## Divergence of the composite-fermion mass from gauge fluctuations

### Model and conventions

Spin-polarised electrons of areal density $\rho$ move in a plane, in a perpendicular field of magnetic length $l$. We use Gaussian units with $\hbar=k_B=1$ and absorb the charge and the speed of light into the vector potentials, so that the applied field is $1/l^2$. Extensive quantities are given per unit area. The interaction has the Fourier transform $v(q)=u\,q^{-\eta}$ with $0\le\eta\le1$. A short-range interaction has $\eta=0$. The Coulomb interaction in a medium of dielectric constant $\epsilon$ has $\eta=1$ and $u=2\pi e^2/\epsilon$.

Attach an even number $f$ of flux quanta to each electron, opposed to the applied field. The resulting composite fermions, of bare mass $m$, see the mean field $b^*=1/l^2-2\pi f\rho$. It vanishes at the filling $\nu=2\pi\rho l^2=1/f$. There the fermions are taken to form a Fermi sea, with $k_F=\sqrt{4\pi\rho}$, $v_F=k_F/m$ and bare energies $\xi=(k^2-k_F^2)/2m$. If instead they fill $n$ Landau levels of a field $b^*>0$, then $2\pi\rho=nb^*$ and

$$\nu=\frac{n}{fn+1},\qquad b^*=\frac{1}{(fn+1)\,l^2}=\frac{k_F^2}{2n}.\tag{1}$$

For $f=4$ this sequence starts at $\nu=1/5$ and approaches $1/4$. The limit $n\to\infty$ is taken at fixed $\rho$.

**The gauge propagator.** Since flux is tied to density, a density fluctuation carries a transverse vector potential $a$ with $q|a_q|=2\pi f|\delta\rho_q|$. The interaction energy $\tfrac12v|\delta\rho_q|^2$ becomes $\tfrac12Kq^{2-\eta}|a_q|^2$, with $K=u/(2\pi f)^2$. The compressibility and diamagnetism of the free gas add terms proportional to $q^2$. We include them in $K$ for $\eta=0$ and drop them for $\eta>0$, where they are of higher order in $q$.

The fermions also damp $a$. At Matsubara frequency $\Omega$ and for $q\ll k_F$, the transverse current kernel of the collisionless gas is an average over the angle $\theta$ between the velocity and $\mathbf q$:

$$\Pi=\frac{mv_F^2}{2\pi}\int_0^{2\pi}\frac{d\theta}{2\pi}\,\frac{i\Omega\,\sin^2\theta}{i\Omega-v_Fq\cos\theta}=\frac{mv_F^2}{2\pi}\,s\left(\sqrt{1+s^2}-s\right),$$

where $s=|\Omega|/v_Fq$. For $s\ll1$ this is $\gamma|\Omega|/q$, with $\gamma=k_F/2\pi$. The propagator $D=\langle|a|^2\rangle$ is then given by

$$D^{-1}=\frac{\gamma|\Omega|}{q}+Kq^{2-\eta}=\frac{\gamma}{q}\left(|\Omega|+\omega_q\right),\qquad \omega_q=\frac{K}{\gamma}\,q^{3-\eta}.\tag{2}$$

Each mode relaxes at the rate $\omega_q$. At that frequency $s\propto q^{2-\eta}$, so the long-wavelength modes satisfy $s\ll1$. The model adopts (2) for all $q$ below a cutoff $\Lambda$. Integrals over $q$ are converted with

$$q\,dq=\frac{\alpha}{2}\left(\frac{\gamma}{K}\right)^{\alpha}\omega_q^{\alpha-1}\,d\omega_q,\qquad \alpha=\frac{2}{3-\eta}.\tag{3}$$

In the Coulomb case $\alpha=1$ and $K=e^2/(2\pi f^2\epsilon)$. Then $q\,dq=\pi M\,d\omega_q$ for $0<\omega_q<\omega_0$, where

$$M=\frac{\gamma}{2\pi K}=\frac{f^2k_F\epsilon}{2\pi e^2},\qquad \omega_0=\frac{K\Lambda^2}{\gamma}=\frac{\Lambda^2}{2\pi M}.\tag{4}$$

**Mass, gap and entropy.** Let a quasiparticle have the energy $E$, measured from the Fermi level and odd in $\xi$. Its effective mass is defined as $m^*(E)=m\,d\xi/dE$, so that the density of states is $m^*/2\pi$.

In a weak field $b^*$, Onsager's rule allows the orbits $k_j^2=(2j+1)b^*$. By (1), the last filled orbit, $j=n-1$, and the first empty one, $j=n$, lie at $\xi=\mp b^*/2m$. We identify the gap $\Delta$ with their separation in energy:

$$\int_0^{\Delta/2}m^*(E)\,dE=\frac{b^*}{2}.\tag{5}$$

A harmonic oscillator (B) or a fermion level (F) of energy $xT$ has the entropy

$$\sigma_{B,F}(x)=\sum_{j\ge1}(\pm1)^{j+1}\left(x+\frac1j\right)\exp(-jx),$$

with the upper sign for the oscillator. Integration term by term gives

$$\int_0^\infty x^{\alpha-1}\sigma_B\,dx=J(\alpha),\qquad 2\int_0^\infty x^{\alpha-1}\sigma_F\,dx=r(\alpha)J(\alpha),\tag{6}$$

where $J(\alpha)=(1+\alpha)\Gamma(\alpha)\zeta(1+\alpha)$ and $r(\alpha)=2(1-2^{-\alpha})$. In particular $J(1)=\pi^2/3$ and $r(1)=1$. Differentiating (6) at $\alpha=1$ shows that the mean of $\ln x$ is $c=J'(1)/J(1)$ with the weight $\sigma_B$, and $c+\ln2$ with the weight $\sigma_F$. Numerically, $c$ = −0.647.

Independent fermion levels have the entropy $S=2\int_0^\infty dE\,(m^*/2\pi)\,\sigma_F(E/T)$, the factor 2 counting both sides of the Fermi level. For a logarithmic and a power-law mass, with arbitrary constants $M'$, $\omega'$ and $W'$, this gives

$$m^*=m+M'\ln\frac{\omega'}{E}:\qquad S=\frac{\pi T}{6}\left[m+M'\left(\ln\frac{\omega'}{2T}-c\right)\right],\tag{7}$$

$$m^*=m+W'E^{\alpha-1}:\qquad S=\frac{\pi mT}{6}+\frac{W'}{2\pi}\,r(\alpha)J(\alpha)\,T^\alpha.\tag{8}$$

### First derivation: the one-loop self-energy

This route finds the dispersion from the fermion Green function, $G^{-1}=i\omega-\xi-\Sigma$. Take a fermion on the Fermi surface, and resolve the transferred momentum into $q_\parallel$ along its velocity and $q_\perp$ across it. For small-angle scattering $|q_\parallel|\ll|q_\perp|$. The transverse field then points along the velocity, the vertex is $v_F$, and $D$ is evaluated at $q=|q_\perp|$. Emission and reabsorption of one gauge quantum give

$$\Sigma(i\omega)=v_F^2\int\frac{d\Omega\,dq_\perp\,dq_\parallel}{(2\pi)^3}\;\frac{D(|q_\perp|,\Omega)}{i(\omega+\Omega)-v_Fq_\parallel-q_\perp^2/2m}.$$

A shift of $q_\parallel$ removes the curvature term. The integral over $q_\parallel$, taken between symmetric limits, is $-i\pi\,\mathrm{sgn}(\omega+\Omega)/v_F$. Since $D$ is even in $\Omega$, the frequencies with $|\Omega|>\omega$ cancel in pairs; we take $\omega>0$. The two signs of $\Omega$ and the two signs of $q_\perp$ each supply a factor 2, and

$$\Sigma(i\omega)=-\frac{iv_F}{2\pi^2}\int_0^\Lambda dq\int_0^\omega d\Omega\,D=-\frac{i}{\pi m}\int_0^\Lambda q\,dq\,\ln\left(1+\frac{\omega}{\omega_q}\right).\tag{9}$$

The last step uses $v_F/\gamma=2\pi/m$.

**Interactions with $\eta<1$.** Here $\alpha<1$ and the integral converges as $\Lambda\to\infty$. Insert (3), put $t=\omega_q/\omega$ and integrate by parts:

$$\alpha\int_0^\infty t^{\alpha-1}\ln\left(1+\frac1t\right)dt=\int_0^\infty\frac{t^{\alpha-1}}{1+t}\,dt=\frac{\pi}{\sin\pi\alpha}.$$

The self-energy is therefore

$$\Sigma(i\omega)=-\frac{i}{2m\sin\pi\alpha}\left(\frac{\gamma\omega}{K}\right)^{\alpha}\;\propto\;\omega^{2/(3-\eta)}.\tag{10}$$

The retarded function at $E>0$ follows from $\omega\to-iE$, which turns $-i\omega^\alpha$ into $-E^\alpha[\sin(\pi\alpha/2)+i\cos(\pi\alpha/2)]$. We define the quasiparticle energy by $\xi=E-\mathrm{Re}\,\Sigma(E)$. Differentiation gives

$$m^*(E)=m+WE^{\alpha-1},\qquad W=\frac{\alpha\,(\gamma/K)^\alpha}{4\cos(\pi\alpha/2)}.\tag{11}$$

For a short-range interaction $\Sigma\propto\omega^{2/3}$, and the mass diverges as $E^{-1/3}$. At small $\Delta$ the second term of (11) dominates the integral (5), so that $\Delta\propto n^{-1/\alpha}$, or $n^{-3/2}$ for $\eta=0$. By (8), the leading specific heat $C=T\,dS/dT$ is proportional to $T^\alpha$, or $T^{2/3}$ for $\eta=0$.

**Coulomb interaction.** With (4), the integral (9) becomes

$$\Sigma(i\omega)=-\frac{iM}{m}\left[\omega\ln\left(1+\frac{\omega_0}{\omega}\right)+\omega_0\ln\left(1+\frac{\omega}{\omega_0}\right)\right].$$

For $\omega\ll\omega_0$ the bracket is $\omega[\ln(\omega_0/\omega)+1]$. Continuation to real energy gives

$$\Sigma(E)=-\frac{M}{m}\,E\left[\ln\frac{\omega_0}{E}+1+\frac{i\pi}{2}\right].\tag{12}$$

Differentiating $\xi=E-\mathrm{Re}\,\Sigma$ once more, we obtain

$$\boxed{m^*(E)=m+\frac{f^2k_F\epsilon}{2\pi e^2}\,\ln\frac{\omega_0}{E}}\tag{13}$$

The coefficient of the logarithm contains neither the bare mass nor the cutoff. By (7), the leading specific heat is $C\simeq(\pi/6)MT\ln(\omega_0/T)$.

With (13), the gap condition (5) reads

$$\Delta\left[m+M+M\ln\frac{2\omega_0}{\Delta}\right]=b^*.$$

Write $\Delta=b^*/MX$. Equations (1) and (4) give $2M\omega_0/b^*=2n\Lambda^2/\pi k_F^2$, so that

$$X-\ln X=L,\qquad L=1+\frac mM+\ln\frac{2n\Lambda^2}{\pi k_F^2}.\tag{14}$$

The root with $\Delta\ll\omega_0$ is the one with $X>1$. For large $n$, iteration of $X=L+\ln X$ gives $X=\ln n+\ln\ln n+O(1)$. To leading order $X$ may thus be replaced by $\ln(fn+1)$, and $k_Fl$ by its limit $\sqrt{2/f}$. The result is

$$\boxed{\Delta\simeq\frac{\sqrt2\,\pi}{f^{3/2}}\,\frac{e^2}{\epsilon l}\,\frac{1}{(fn+1)\ln(fn+1)}}\tag{15}$$

with a relative correction of order $\ln\ln n/\ln n$.

### Second derivation: the entropy of the gauge modes

This route uses no fermion self-energy. It computes the entropy from the partition function and then finds the dispersion that reproduces it.

Integrate out the fermions and keep the action to second order in $a$. The partition function factorises into that of the free gas, with entropy $\pi mT/6$, and a Gaussian integral with the kernel (2). Since $a$ is a real field, each pair $(\mathbf q,\Omega)$ contributes $\tfrac12T\ln D^{-1}$ to the free energy. The factor $\gamma/q$ does not depend on frequency and adds a constant to the energy, which we omit. What remains is

$$F_a=\frac T2\sum_{\Omega}\int_0^\Lambda\frac{q\,dq}{2\pi}\,\ln\left(|\Omega|+\omega_q\right),$$

where $\Omega$ runs over the integer multiples of $2\pi T$.

To do the sum, use the identity

$$\ln\left(|\Omega|+\omega_q\right)=\int_0^\infty\frac{d\omega}{\pi}\,\frac{\omega_q}{\omega^2+\omega_q^2}\,\ln\left(\Omega^2+\omega^2\right).$$

Both sides equal $\ln\omega_q$ at $\Omega=0$, and both have the derivative $1/(|\Omega|+\omega_q)$ with respect to $|\Omega|$. Now $\tfrac12T\sum_\Omega\ln(\Omega^2+\omega^2)$ is, up to the normalisation of the path integral, the free energy of a harmonic oscillator of frequency $\omega$. An overdamped mode is therefore thermodynamically a set of oscillators with a Lorentzian distribution of frequencies. Their zero-point energy does not depend on $T$ and carries no entropy. Adding all modes gives

$$S=\frac{\pi mT}{6}+\int_0^\infty d\omega\,g(\omega)\,\sigma_B(\omega/T),\qquad g(\omega)=\frac{1}{2\pi^2}\int_0^\Lambda\frac{\omega_q\,q\,dq}{\omega^2+\omega_q^2}.\tag{16}$$

**Interactions with $\eta<1$.** Let $\Lambda\to\infty$ and insert (3). With $\int_0^\infty t^\alpha\,dt/(1+t^2)=\pi/[2\cos(\pi\alpha/2)]$, the density of oscillators is

$$g(\omega)=\frac{\alpha\,(\gamma/K)^\alpha}{8\pi\cos(\pi\alpha/2)}\,\omega^{\alpha-1}=\frac{W}{2\pi}\,\omega^{\alpha-1},$$

where $W$ abbreviates the same combination as in (11). Equation (6) then gives

$$S=\frac{\pi mT}{6}+\frac{W}{2\pi}J(\alpha)\,T^\alpha.\tag{17}$$

The leading specific heat is $C=\alpha WJ(\alpha)T^\alpha/2\pi$, proportional to $T^{2/3}$ for a short-range interaction.

Fermion levels reproduce (17) if their mass has the form (8) with $W'=W/r(\alpha)$. Their energy shift is then $\xi-E=W'E^\alpha/m\alpha$, which scales as $E^{2/(3-\eta)}$, and (5) gives $\Delta\propto n^{-1/\alpha}$.

**Coulomb interaction.** With $q\,dq=\pi M\,d\omega_q$,

$$g(\omega)=\frac{M}{2\pi}\int_0^{\omega_0}\frac{\omega_q\,d\omega_q}{\omega^2+\omega_q^2}=\frac{M}{4\pi}\ln\left(1+\frac{\omega_0^2}{\omega^2}\right).$$

The function $\sigma_B$ decays exponentially for $\omega\gg T$. For $T\ll\omega_0$ we may therefore put $g=(M/2\pi)\ln(\omega_0/\omega)$ in (16), and (6) gives

$$S=\frac{\pi T}{6}\left[m+M\left(\ln\frac{\omega_0}{T}-c\right)\right].\tag{18}$$

The specific heat is

$$\boxed{C=\frac{\pi T}{6}\left[m+\frac{f^2k_F\epsilon}{2\pi e^2}\left(\ln\frac{\omega_0}{T}-c-1\right)\right]}\tag{19}$$

A constant mass would give $S\propto T$ and cannot reproduce (18). The logarithmic form (7) does, with $M'=M$ and $\omega'=2\omega_0$:

$$m^*(E)=m+\frac{f^2k_F\epsilon}{2\pi e^2}\,\ln\frac{2\omega_0}{E}.\tag{20}$$

The divergent term is that of (13), and the two masses differ by the constant $M\ln2$. Inserting (20) in (5), with $\Delta=b^*/MX$, gives $X-\ln X=L+\ln2$. Again $X/\ln n\to1$, and the gap tends to (15).

### The sequence that approaches one quarter

The numerical coefficient in (15) is $\pi/2$ for $f=2$. For $f=4$, with $k_Fl=1/\sqrt2$ at $\nu=1/4$, both routes give

$$M=\frac{4\sqrt2}{\pi}\,\frac{\epsilon}{e^2l},\qquad \Delta\simeq\frac{\pi}{4\sqrt2}\,\frac{e^2}{\epsilon l}\,\frac{1}{(4n+1)\ln(4n+1)}.$$

At equal density, $M$ is four times its value for $f=2$.

Consider a model semiconductor layer of zero thickness with $\rho$ = 10¹¹ cm$^{-2}$, which reaches $\nu=1/4$ at 16.5 T. Assume a dielectric constant of 13, a bare mass of 0.1 $m_e$ (with $m_e$ the free-electron mass) and a cutoff of 1 $k_F$. The model then has $M$ = 0.196 $m_e$ and $\omega_0$ = 0.776 meV. The table lists the mass (13) at $E=\Delta/2$ on the first route, which is $M(X-1)$, and the gaps.

| $n$ | $m^*/m_e$, first route | $\Delta$, first route (meV) | $\Delta$, second route (meV) | Asymptote (15) (meV) |
|---|---|---|---|---|
| 5 | 0.603 | 0.120 | 0.0983 | 0.156 |
| 20 | 0.945 | 0.0210 | 0.0184 | 0.0276 |
| 100 | 1.32 | 0.00316 | 0.00287 | 0.00406 |

In every row $\Delta/2$ is below a tenth of $\omega_0$ on both routes. The asymptote, which omits the terms $\ln\ln n+O(1)$ of $X$, lies above both gaps at these $n$.

Inserting the logarithmic masses (13) and (20) in the gap condition (5) makes $\Delta$ fall faster than $1/n$, whereas a constant mass would keep $n\Delta$ fixed at fixed density. The figure shows $n\Delta$ against $n$ for the same layer, with $f$ = 4, $\rho$ = 10¹¹ cm$^{-2}$ and $\Lambda$ = 1 $k_F$, on both routes and for the asymptote (15). The two routes decline together and draw closer as $n$ grows, while the asymptote stays above both over the whole range, since its relative correction decays only as $\ln\ln n/\ln n$.

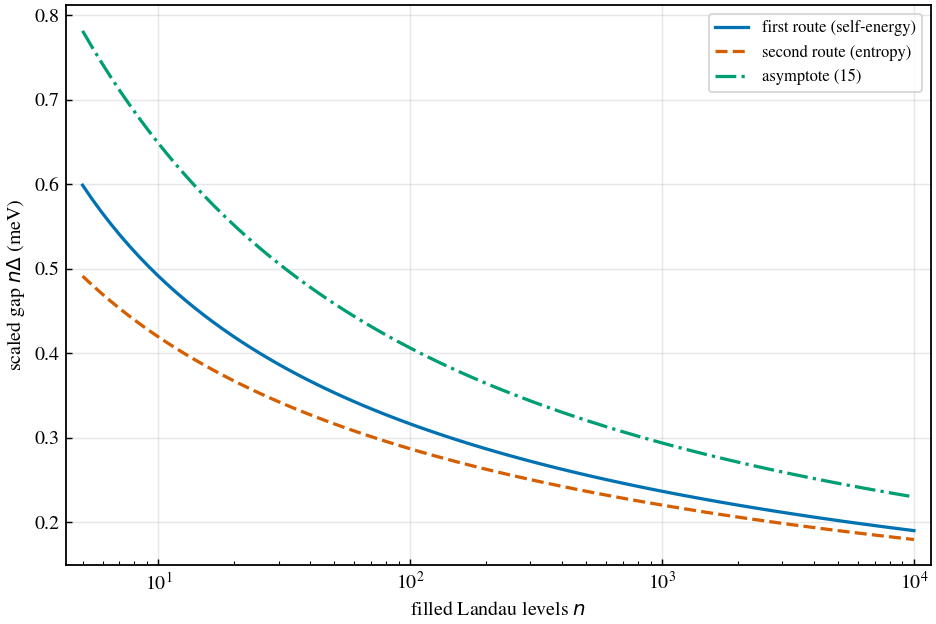

### What each route assumes

**Common premises.** Both routes start from a clean, spin-polarised Fermi sea of composite fermions. They keep the transverse gauge field, with the propagator (2) up to a cutoff, and treat energies and temperatures far below the relaxation rate at that cutoff. Both obtain the gap by applying Onsager's rule at large $n$ to a dispersion found at $b^*=0$. Their agreement tests the passage from (2) to the mass; it does not test (2) or (5).

**The self-energy route** assumes one-loop order with bare vertices, small-angle scattering and zero temperature. It reads the dispersion from the real part of $\Sigma$, computed in the transverse gauge. To reach $\Delta$ and $C$ it treats these energies as sharp levels that do not depend on temperature.

Its own result tests the premise of sharpness. For the Coulomb interaction, (12) gives a half-width $(m/m^*)|\mathrm{Im}\,\Sigma|$ whose ratio to $E$ is $\pi M/2m^*$. This ratio vanishes logarithmically as $E\to0$. For $\eta<1$, (10) gives $|\mathrm{Im}\,\Sigma/\mathrm{Re}\,\Sigma|=\cot(\pi\alpha/2)$ at all low energies, or $1/\sqrt3$ for a short-range interaction. In that case the levels do not become sharp, and the law $\Delta\propto n^{-1/\alpha}$ rests on treating them as if they did.

**The thermodynamic route** assumes that the gauge fluctuations are Gaussian and that $\gamma$ and $K$ keep their zero-temperature values. Its entropies (17) and (18), and the specific heats that follow, need no quasiparticles. To reach a mass and a gap it adds the premise that the whole entropy can be assigned to independent fermion levels with a temperature-independent dispersion.

For $\eta<1$ the two routes give the same exponent $2/(3-\eta)$. The amplitude of the divergent mass on the first route is $r(\alpha)$ times that on the second, a factor of 0.740 for a short-range interaction. For the Coulomb interaction $r(1)=1$: the routes differ by a factor 2 in the scale inside the logarithm, and they give the same coefficient $f^2k_F\epsilon/2\pi e^2$, the same asymptotic gap (15) and the same leading term $C\propto T\ln(1/T)$.